Dear colleague,

The width of the Josephson line of your resistive SQUID fixes the temperature of its resistor, once you allow for the noise that the junction converts down from its own oscillation frequency. The eight problems below derive that width and evaluate it at 20 mK.

**Premises and conventions.** I take a junction that carries the current $I_c\sin\varphi$ at the voltage $(\Phi_0/2\pi)\dot\varphi$, where $\Phi_0=h/2e$, and that has no capacitance and no conductance of its own. It is shunted by a resistor $R$, and you feed the pair with a constant current $I>I_c$. The loop formed by junction and resistor has zero inductance until Problem 7.

A noise current $I_n(t)$ adds to the bias. It is classical, stationary and Gaussian, with zero mean and a correlation function $C(\tau)=\langle I_n(t)I_n(t+\tau)\rangle$ that decays within a time $\tau_c$. All spectral densities, of current and of voltage, are one-sided and per hertz:

$$S_I(f)=2\int_{-\infty}^{\infty}C(\tau)\cos(2\pi f\tau)\,d\tau,\qquad C(0)=\int_0^\infty S_I(f)\,df. \tag{1}$$

Kirchhoff's current law gives the equation of motion

$$V=\frac{\Phi_0}{2\pi}\dot\varphi=R\,(I-I_c\sin\varphi+I_n). \tag{2}$$

I take the noise to be weak in the following sense: there is a time $t_1$, long compared with both $\tau_c$ and the period of oscillation, within which the noise displaces the phase by much less than one radian. The displacement within $t_1$ is calculated to first order in $I_n$. By linewidth I mean the full width at half maximum, in hertz.

## Problem 1. A phase that runs uniformly

*Set $I_n=0$. Find a phase variable that advances at a constant rate, and from it the frequency, the mean voltage and the differential resistance.*

**Solution.** Write $J=\sqrt{I^2-I_c^2}$ and $\psi=\varphi-\pi/2$, so that $\sin\varphi=\cos\psi$. Define $\theta$ by

$$\tan\frac{\theta}{2}=\kappa\tan\frac{\psi}{2},\qquad \kappa=\sqrt{\frac{I+I_c}{I-I_c}},$$

continued so that $\theta$ and $\psi$ pass through the multiples of $\pi$ together. With $u=\tan(\psi/2)$ we have $\cos\psi=(1-u^2)/(1+u^2)$, and therefore

$$I-I_c\sin\varphi=(I-I_c)\,\frac{1+\kappa^2u^2}{1+u^2}. \tag{3}$$

Differentiating the definition of $\theta$ and using $\kappa(I-I_c)=J$ gives

$$\frac{d\theta}{d\varphi}=\kappa\,\frac{1+u^2}{1+\kappa^2u^2}=\frac{J}{I-I_c\sin\varphi}. \tag{4}$$

When you multiply this by $\dot\varphi$ from (2), the factor $I-I_c\sin\varphi$ cancels and leaves the constant rate $\dot\theta=2\pi RJ/\Phi_0\equiv\omega_J$. The difference $\theta-\varphi$ is a periodic function of $\varphi$ and hence bounded, so both phases have the same mean rate. The mean voltage, the Josephson frequency and the differential resistance follow:

$$\bar V=RJ,\qquad f_J=\frac{\omega_J}{2\pi}=\frac{\bar V}{\Phi_0},\qquad R_d=\frac{d\bar V}{dI}=\frac{RI}{J}. \tag{5}$$

## Problem 2. The waveform

*Express the oscillating voltage $V_{\rm osc}=R(I-I_c\sin\varphi)$ through $\theta$ and find the amplitudes of its harmonics.*

**Solution.** From $\cos\theta=(1-\kappa^2u^2)/(1+\kappa^2u^2)$ and $(I-I_c)\kappa^2=I+I_c$ we get

$$I+I_c\cos\theta=(I+I_c)\,\frac{1+u^2}{1+\kappa^2u^2}.$$

In the product of this with (3) the variable $u$ drops out:

$$(I-I_c\sin\varphi)(I+I_c\cos\theta)=J^2. \tag{6}$$

Hence $V_{\rm osc}=\bar VJ/(I+I_c\cos\theta)$. Now introduce $q=I_c/(I+J)$, which is less than 1 and satisfies $2q/(1+q^2)=I_c/I$ and $(1-q^2)/(1+q^2)=J/I$. Summing the geometric series in $-qe^{i\theta}$ shows that

$$V_{\rm osc}=\bar V\,\frac{1-q^2}{1+2q\cos\theta+q^2}=\bar V\Big[1+2\sum_{n=1}^\infty(-q)^n\cos n\theta\Big]. \tag{7}$$

The $n$th harmonic has the amplitude $A_n=2\bar Vq^n$. Equations (4), (6) and (7) follow from the definition of $\theta$ without use of the equation of motion, so they remain true when the noise is present.

## Problem 3. How the noise drives the phase

*Restore $I_n$ and find the equation of motion of $\theta$. Which frequencies of the noise produce a slow drift of the phase?*

**Solution.** Multiply (2) by (4):

$$\dot\theta=\omega_J\Big[1+\frac{I_n}{I-I_c\sin\varphi}\Big].$$

By (6) the reciprocal of the denominator is $(I+I_c\cos\theta)/J^2$, and by (5) $\omega_JI/J^2=2\pi R_d/\Phi_0$. Thus

$$\dot\theta=\omega_J+\frac{2\pi R_d}{\Phi_0}\Big(1+\frac{I_c}{I}\cos\theta\Big)I_n(t). \tag{8}$$

No expansion in $I_n$ has been made so far. The first term in the bracket turns slow noise into frequency fluctuations with the slope $d\omega_J/dI=2\pi R_d/\Phi_0$ of the noise-free characteristic.

The second term multiplies the noise by the junction's own oscillation. To see its effect, insert a component $I_n=I_1\cos(\omega_Jt+\chi)$ and the unperturbed phase $\theta=\omega_Jt$. The product $(I_c/I)\,I_n\cos\theta$ then contains the constant part $(I_c/2I)\,I_1\cos\chi$. Noise near $f_J$ therefore acts like a slow change of bias, and this is the down-conversion. The bracket contains no higher harmonic of $\theta$, so to first order in $I_n$ the noise near $2f_J,3f_J,\dots$ produces no slow drift, although the voltage (7) contains all these harmonics.

## Problem 4. Phase diffusion and the voltage noise at zero frequency

*Show that the variance of the phase grows in proportion to time. Find the diffusion constant $D$ and the spectral density $S_V(0)$.*

**Solution.** Let $\delta\theta(t)=\theta(t)-\theta_0-\omega_Jt$, with $\theta_0=\theta(0)$. For times up to $t_1$ we may put the unperturbed phase into the noise term of (8):

$$\delta\theta(t)=\frac{2\pi R_d}{\Phi_0}\int_0^t g(t')\,I_n(t')\,dt',\qquad g(t')=1+\frac{I_c}{I}\cos(\omega_Jt'+\theta_0).$$

The variance is a double integral of $g(t')g(t'+\tau)\,C(\tau)$. Expanding the product of the cosines gives

$$g(t')g(t'+\tau)=1+\frac{I_c^2}{2I^2}\cos\omega_J\tau+\dots,$$

where the dots stand for terms that contain $\theta_0$ and oscillate in $t'$ at $\omega_J$ or $2\omega_J$. Their integrals over $t'$ stay bounded and add nothing to the growth rate of the variance. For the remaining terms the integration over $t'$ at fixed $\tau$ gives the length $t-|\tau|$:

$$\langle\delta\theta^2\rangle=\Big(\frac{2\pi R_d}{\Phi_0}\Big)^2\int_{-t}^{t}(t-|\tau|)\,C(\tau)\Big[1+\frac{I_c^2}{2I^2}\cos\omega_J\tau\Big]d\tau.$$

For $t\gg\tau_c$ we replace $t-|\tau|$ by $t$ and extend the limits to infinity. By (1) the two integrals are $S_I(0)/2$ and $S_I(f_J)/2$, so that

$$\langle\delta\theta^2\rangle=2Dt,\qquad D=\frac{\pi^2R_d^2}{\Phi_0^2}\Big[S_I(0)+\frac{I_c^2}{2I^2}S_I(f_J)\Big]. \tag{9}$$

To reach longer times, divide the time axis into intervals of length $t_1$ and restart the calculation in each from the phase actually reached. Each increment is Gaussian, because it is linear in $I_n$. Its variance $2Dt_1$ does not depend on the starting phase, and successive increments are independent because $t_1\gg\tau_c$. The variances add, so $\delta\theta$ stays Gaussian with variance $2Dt$ even after it has grown beyond a radian. The weak-noise premise now reads $Dt_1\ll1$, and it implies $D\ll f_J$.

By (2) the time integral of $V$ is $\Phi_0/2\pi$ times the advance of $\varphi$. Since $\theta-\varphi$ is bounded, the variance of that integral grows as $(\Phi_0/2\pi)^2\,2Dt$. The double integral used above, applied to the correlation function of the voltage, gives the same variance as $S_V(0)\,t/2$. Equating the two yields $D=\pi^2S_V(0)/\Phi_0^2$, that is,

$$S_V(0)=R_d^2\Big[S_I(0)+\frac{I_c^2}{2I^2}S_I(f_J)\Big]. \tag{10}$$

## Problem 5. The shape of the line

*Define the Josephson line as the spectrum of the fundamental of $V_{\rm osc}$. Find its shape and its width.*

**Solution.** By (7) the fundamental is $-A_1\cos\theta$. In its correlation function the term containing the sum of the two phases averages to zero over a uniformly distributed starting phase, which leaves

$$\frac{A_1^2}{2}\big\langle\cos[\omega_J\tau+\delta\theta(\tau)]\big\rangle.$$

A Gaussian variable with zero mean obeys $\langle e^{i\delta\theta}\rangle=e^{-\langle\delta\theta^2\rangle/2}$. With (9) the correlation function becomes

$$\frac{A_1^2}{2}\,e^{-D|\tau|}\cos\omega_J\tau.$$

It decays in the time $1/D\gg t_1$, which lies in the range where (9) holds. The transform (1) gives

$$S_{\rm line}(f)=A_1^2\Big[\frac{D}{D^2+4\pi^2(f-f_J)^2}+\frac{D}{D^2+4\pi^2(f+f_J)^2}\Big].$$

At $f=f_J$ the ratio of the second term to the first is $D^2/(D^2+4\omega_J^2)$, so for $D\ll f_J$ we drop the second term near the line. The first is a Lorentzian of area $A_1^2/2$ that falls to half its height at $2\pi|f-f_J|=D$. Its full width is

$$\Delta f=\frac{D}{\pi}=\frac{\pi S_V(0)}{\Phi_0^2}=\frac{\pi R_d^2}{\Phi_0^2}\Big[S_I(0)+\frac{I_c^2}{2I^2}S_I(f_J)\Big]. \tag{11}$$

For the $n$th harmonic, $\delta\theta$ is replaced by $n\,\delta\theta$. Its width is therefore $n^2\Delta f$, as long as $n^2Dt_1\ll1$.

## Problem 6. Thermal noise

*Let the noise be that of the resistor in equilibrium at temperature $T$, with $hf_J\ll k_BT$. Find the linewidth and separate its contributions.*

**Solution.** Nyquist's theorem gives $S_I=4k_BT/R$ for $hf\ll k_BT$, so the same density enters (11) at zero frequency and at $f_J$:

$$\boxed{\;\Delta f=\frac{4\pi k_BT\,R_d^2}{R\,\Phi_0^2}\Big(1+\frac{I_c^2}{2I^2}\Big)\;} \tag{12}$$

For $I\gg I_c$ we have $R_d\to R$, and the width tends to

$$\Delta f_0=\frac{4\pi k_B}{\Phi_0^2}\,TR. \tag{13}$$

The coefficient $4\pi k_B/\Phi_0^2$ equals 40.6 MHz per kelvin and per ohm.

You can eliminate the bias current in favour of the frequency of the line. Define $f_c=I_cR/\Phi_0$, so that $f_c/f_J=I_c/J$. Then (5) gives

$$\frac{R_d^2}{R^2}=1+\frac{f_c^2}{f_J^2},\qquad \frac{R_d^2}{R^2}\,\frac{I_c^2}{2I^2}=\frac{f_c^2}{2f_J^2},$$

and the sum of these two terms turns (12) into

$$\Delta f=\Delta f_0\Big(1+\frac32\,\frac{f_c^2}{f_J^2}\Big). \tag{14}$$

At every bias for which (12) holds, two thirds of the excess over $\Delta f_0$ come from low-frequency noise acting through $R_d>R$, and one third comes from down-converted noise.

## Problem 7. The inductance of the SQUID loop

*Model the resistive SQUID by placing an inductance $L$ in series with the junction, this branch being in parallel with $R$. Take $\beta=2\pi LI_c/\Phi_0<1$ and white noise, $C(\tau)=\tfrac12S_I\,\delta(\tau)$, understood as the limit $\tau_c\to0$. Show that $f_J$ and $\Delta f$ do not depend on $L$.*

**Solution.** The voltage across the resistor is now the junction voltage plus $L\,d(I_c\sin\varphi)/dt$, so (2) is replaced by

$$\frac{\Phi_0}{2\pi}(1+\beta\cos\varphi)\,\dot\varphi=R\,(I-I_c\sin\varphi+I_n).$$

For $\beta<1$ the factor on the left is positive, and we can define a new phase $\Theta$, increasing with $\varphi$, by

$$\frac{d\Theta}{d\varphi}=\frac{J\,(1+\beta\cos\varphi)}{I-I_c\sin\varphi}.$$

It obeys

$$\dot\Theta=\omega_J\Big[1+\frac{I_n}{I-I_c\sin\varphi}\Big],\qquad \omega_J=\frac{2\pi RJ}{\Phi_0}.$$

For any integer $m$ the expression $\cos\varphi\,(I-I_c\sin\varphi)^{-m}$ is the derivative of a periodic function of $\varphi$, and hence

$$\int_0^{2\pi}\frac{\cos\varphi\,d\varphi}{(I-I_c\sin\varphi)^m}=0. \tag{15}$$

With $m=1$ this shows that $\Theta$, like $\theta$, advances by $2\pi$ in each cycle of $\varphi$. The frequency is therefore still $\omega_J/2\pi$. The mean voltage across $L$ vanishes, so all of (5) is unchanged.

Now repeat the first-order step of Problem 4. The delta function reduces the double integral to a single one, which over many periods becomes an average over $\Theta$:

$$2D=\frac{S_I}{2}\,\omega_J^2\,M,\qquad M=\frac{1}{2\pi}\int_0^{2\pi}\frac{d\Theta}{(I-I_c\sin\varphi)^2}=\frac{J}{2\pi}\int_0^{2\pi}\frac{1+\beta\cos\varphi}{(I-I_c\sin\varphi)^3}\,d\varphi.$$

The term in $\beta$ vanishes by (15) with $m=3$. In the rest, change the variable to $\theta$ by (4) and use (6):

$$M=\frac{1}{2\pi J^4}\int_0^{2\pi}(I+I_c\cos\theta)^2\,d\theta=\frac{I^2+I_c^2/2}{J^4}.$$

This gives

$$D=\frac{\pi^2R_d^2}{\Phi_0^2}\,S_I\Big(1+\frac{I_c^2}{2I^2}\Big),$$

which is (9) for white noise. The voltage $V_{\rm osc}$ is a periodic function of $\Theta$, so Problem 5 applies with changed amplitudes $A_n$ and the same width $D/\pi$. For weak white thermal noise and $\beta<1$, equations (12) to (14) therefore hold for the loop with inductance.

## Problem 8. Your thermometer at 20 mK

*Let the resistor be at 20 mK. For a model SQUID assume a resistance $R$ of 10 µΩ, a critical current $I_c$ of 5.0 µA and an inductance $L$ of 40 pH, with the white Nyquist noise of the resistor as the sole source of noise.*

*(a) Find the frequency and the width of the line at $I/I_c$ = 1.5, 2, 10 and 50, and check the conditions on $\beta$, on the noise strength and on $hf_J/k_BT$.*

*(b) Find the error made by reading the temperature from (13), and a way to remove it.*

*(c) Find how long you must count frequencies to obtain $T$ with a relative standard deviation of 1 %.*

**Solution.** (a) The assumed parameters give $\beta$ = 0.608, which is below 1, so Problem 7 applies. The characteristic frequency $f_c$ is 24.18 kHz, and the limiting width $\Delta f_0$ is 8.115 Hz. Equations (5) and (12) give the following values for the model. The down-converted part is the contribution of the term $I_c^2/2I^2$ in (12), and the last column is the apparent temperature defined in (b).

| $I/I_c$ | $f_J$ (kHz) | $R_d/R$ | $\Delta f$ (Hz) | down-converted part (Hz) | $T_{\rm app}$ (mK) |
|---|---|---|---|---|---|
| 1.5 | 27.03 | 1.3416 | 17.85 | 3.25 | 44.00 |
| 2 | 41.88 | 1.1547 | 12.17 | 1.35 | 30.00 |
| 10 | 240.6 | 1.0050 | 8.238 | 0.0410 | 20.30 |
| 50 | 1209 | 1.0002 | 8.120 | 0.00162 | 20.01 |

The phase variance gained in one period is $2D/f_J=2\pi\Delta f/f_J$. It is largest in the first row, where it equals 0.0041 rad². The ratio $hf_J/k_BT$ is largest in the last row, where it equals 0.0029. Both are small compared with 1, as the weak-noise premise and the classical form of Nyquist's theorem require.

The linewidth $\Delta f$ is plotted against the bias $I/I_c$ for $T$ = 20 mK and $R$ = 10 µΩ, once from (12) and once without the down-converted term $I_c^2/2I^2$. Both curves rise steeply as $I$ approaches $I_c$ and tend to $\Delta f_0$ = 8.115 Hz at large bias. The gap between them is the down-converted part, which at every bias shown is one third of the excess of the full width over $\Delta f_0$.

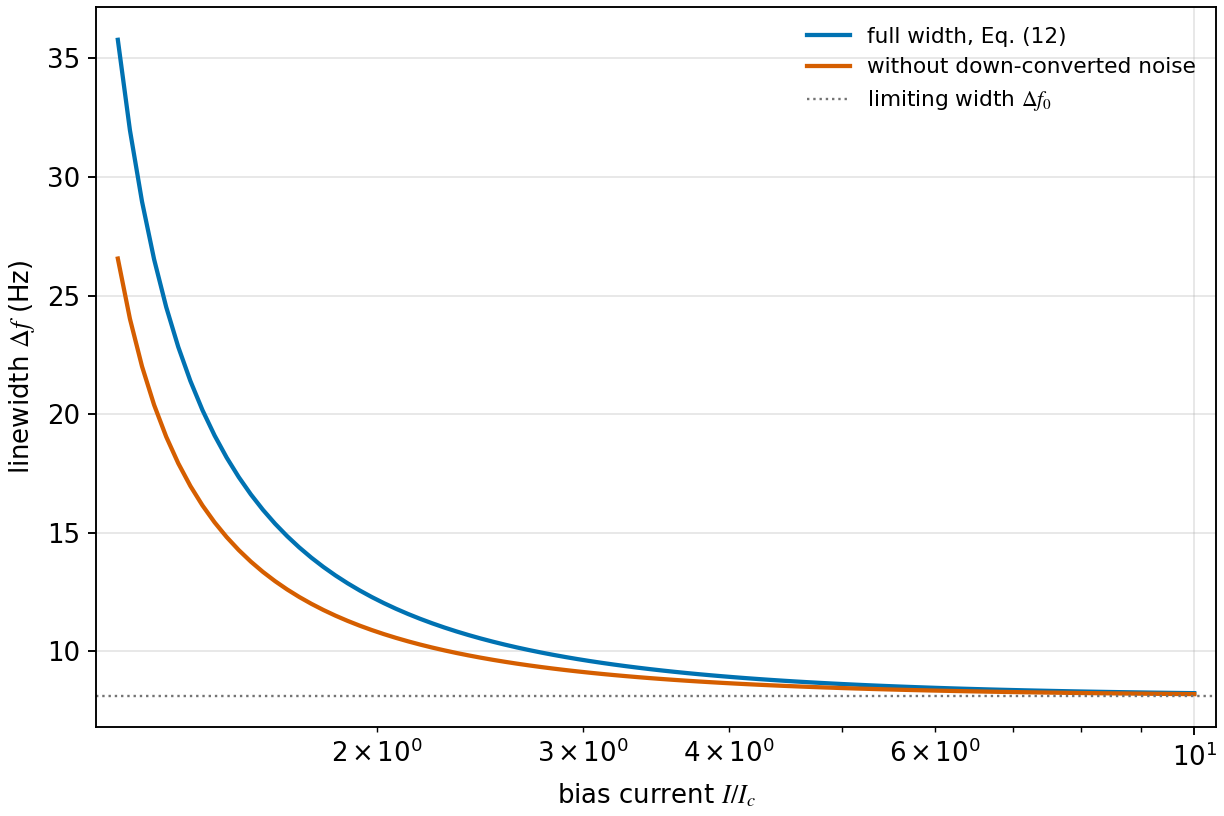

(b) If you insert the observed width into (13), then by (14) you infer the apparent temperature

$$T_{\rm app}=\frac{\Phi_0^2\,\Delta f}{4\pi k_BR}=T\Big[1+\frac{3I_c^2}{2(I^2-I_c^2)}\Big],$$

which exceeds $T$ at every bias. In the first row it is 44.0 mK. If you correct for $R_d$ but omit the down-converted noise, the factor $1+I_c^2/2I^2$ remains, and you still read 24.4 mK.

The relative error of $T_{\rm app}$ is below a tolerance $\eta$ when

$$\frac{I}{I_c}>\sqrt{1+\frac{3}{2\eta}}.$$

For a tolerance of 0.1 % the bias must exceed 38.7 times the critical current, and the last row meets this condition.

You can also remove the error at low bias. By (14), $f_J^2\,\Delta f$ is a linear function of $f_J^2$ with slope $\Delta f_0$. Two widths $\Delta f_a$ and $\Delta f_b$, taken at the line frequencies $f_a$ and $f_b$ and at the same temperature, therefore give

$$T=\frac{\Phi_0^2}{4\pi k_BR}\;\frac{f_a^2\,\Delta f_a-f_b^2\,\Delta f_b}{f_a^2-f_b^2},$$

which contains neither $I_c$ nor $L$. The first two rows of the table return 20.00 mK.

(c) Assume a readout that follows $\Theta$ without adding noise, and an assumed gate time $t_g$ of 10 ms. At the bias of the last row one gate spans 1.21 × 10⁴ periods, so the diffusion law applies. Each gate yields the frequency $[\Theta(t+t_g)-\Theta(t)]/2\pi t_g$, a Gaussian variable with mean $f_J$ and variance

$$\sigma_f^2=\frac{2Dt_g}{(2\pi t_g)^2}=\frac{\Delta f}{2\pi t_g}.$$

The scatter $\sigma_f$ is 11.4 Hz. At fixed bias and resistance its square is proportional to $T$, so the relative error of the temperature equals that of the variance.

Successive gates contain independent phase increments. The sample variance of $N$ gates then follows the chi-squared law with $N-1$ degrees of freedom and has the relative standard deviation $\epsilon=\sqrt{2/(N-1)}$. You therefore need $N=1+2/\epsilon^2$ gates, which for 1 % is 20001.

At a bias of 250 µA the model thermometer thus oscillates at 1.21 MHz with a linewidth of 8.12 Hz. Counting for 200 s gives you its temperature of 20 mK with a statistical error of 0.20 mK. Reading it from (13) adds a systematic excess of 0.060 %, one third of which is down-converted noise.